The one-third bound on the worst unselected-cell voltage: a wrong bias assignment and its repair

Premises and conventions

An HfO₂ resistive crosspoint array is written at V = 2.0 V. It has M rows and N columns, both at least two, with one two-terminal cell at each crossing. The lines are taken to have no resistance, and each is held at a fixed potential by its driver. A cell's voltage is its row potential minus its column potential.

The selected row is at V and the selected column at 0. All unselected rows share a bias a, and all unselected columns share a bias b. The unselected cells then fall into three groups:

v₁ = V − b, for the N − 1 other cells on the selected row
v₂ = a, for the M − 1 other cells on the selected column
v₃ = a − b, for the (M − 1)(N − 1) cells on neither selected line

The first two groups are called half-selected. We want the a and b that minimise the worst disturb voltage, m = max(|v₁|, |v₂|, |v₃|).

A wrong attempt

The following argument contains one faulty step, and its answer is wrong.

Step 1. The three voltages obey v₁ + v₂ − v₃ = V.

Step 2. The worst voltage is smallest when the three terms share V equally, which puts the two free biases on the levels V/3 and (2/3)V.

Step 3. The rows are the high side of the write, so the unselected rows take the higher level: a = (2/3)V and b = V/3.

Step 4. Substitution gives v₁ = (2/3)V, v₂ = (2/3)V and v₃ = V/3.

Wrong answer: the best possible biasing leaves (2/3)V = 1.33 V on the half-selected cells.

The symptom

Try the simple choice a = b = V/2. It gives v₁ = v₂ = V/2 and v₃ = 0, so m = 1 V. This is below the claimed minimum, which therefore cannot be a minimum.

The attempt also contradicts itself. Step 2 asks for three equal shares, but Step 4 delivers (2/3)V + (2/3)V − V/3. The total is still V, so checking the sum alone misses the slip. The sign of v₃ reveals it: a positive v₃ forces v₁ + v₂ to exceed V.

The faulty line

Step 3 swaps the two biases. It places the unselected rows close to the selected row, but no cell joins one row to another. The unselected rows meet the selected column, which is at 0, so they need the lower level. The unselected columns meet the selected row, which is at V, so they need the higher level.

The mended derivation

For any a and b,

v₁ + v₂ − v₃ = (V − b) + a − (a − b) = V.

The triangle inequality then gives

V ≤ |v₁| + |v₂| + |v₃| ≤ 3m,

and hence m ≥ V/3.

To reach m = V/3, both inequalities must be equalities. The second requires all three magnitudes to equal V/3. The first requires v₁, v₂ and −v₃ to be non-negative. Thus v₁ = v₂ = V/3 and v₃ = −V/3.

From v₂ = a we get a = V/3, and from v₁ = V − b we get b = (2/3)V. The remaining condition is met, since a − b = −V/3.

Under the stated premises, the largest unselected-cell voltage cannot be below V/3 in magnitude. The one bias pair that reaches this bound is V/3 on the unselected rows and (2/3)V on the unselected columns. The cells on neither selected line then see a polarity opposite to that of the write.

For a write of opposite polarity, replace every line potential p by V − p. This reverses all cell voltages and preserves their magnitudes. The selected row moves to 0, the selected column to V, the unselected rows to (2/3)V and the unselected columns to V/3. A bias pair must therefore be specified together with the potentials of the selected lines.

The size of the error at 2.0 V

Correct biases, a = 0.667 V and b = 1.33 V:
v₁ = v₂ = 0.667 V and v₃ = −0.667 V.

Swapped biases, a = 1.33 V and b = 0.667 V:
v₁ = v₂ = 1.33 V and v₃ = 0.667 V.

The swap doubles the worst disturb voltage, adding 0.667 V. The selected cell receives 2.0 V in both cases, so its voltage does not reveal the mistake.

To see the consequences, take a model array with an assumed 128 rows and 128 columns. Assume that a cell is disturbed when its voltage magnitude reaches a threshold Vd = 0.9 V. The results below belong to this model and are not measured properties of HfO₂.

The correct biases leave a margin of 0.233 V. The swapped biases put all 254 half-selected cells 0.433 V above the threshold, while the remaining cells stay below it. The condition m < Vd permits write voltages below 3Vd = 2.70 V with the correct biases, but requires V < 3Vd/2 = 1.35 V with the swapped ones.

The condition m < Vd can be read from a plot of m against the write voltage V, with the threshold held at Vd = 0.9 V. The swapped biases give m = (2/3)V and reach the threshold at 1.35 V, while the correct biases follow the bound m = V/3 and reach it only at 2.70 V. The simple choice a = b = V/2 lies between the two, so it beats the swapped biases at every write voltage.

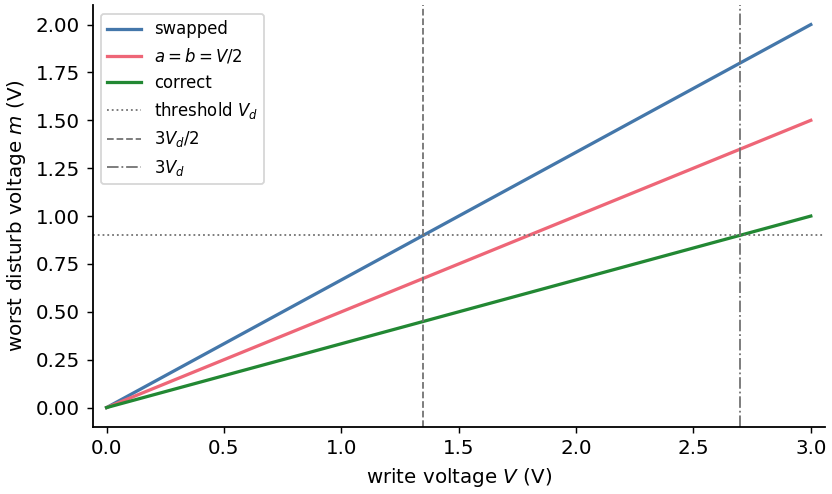

Finally, let every unselected cell conduct I = I₀ sinh(v/V₀) before any change of state, with assumed I₀ = 10 pA and V₀ = 0.2 V. The selected-row driver then supplies a leakage current (N − 1)I₀ sinh(v₁/V₀) in addition to the write current. The swap raises this leakage from 17.8 nA to 499 nA, a factor of

sinh((2/3)V/V₀)/sinh(V/(3V₀)) = 2 cosh(V/(3V₀)) = 28.1.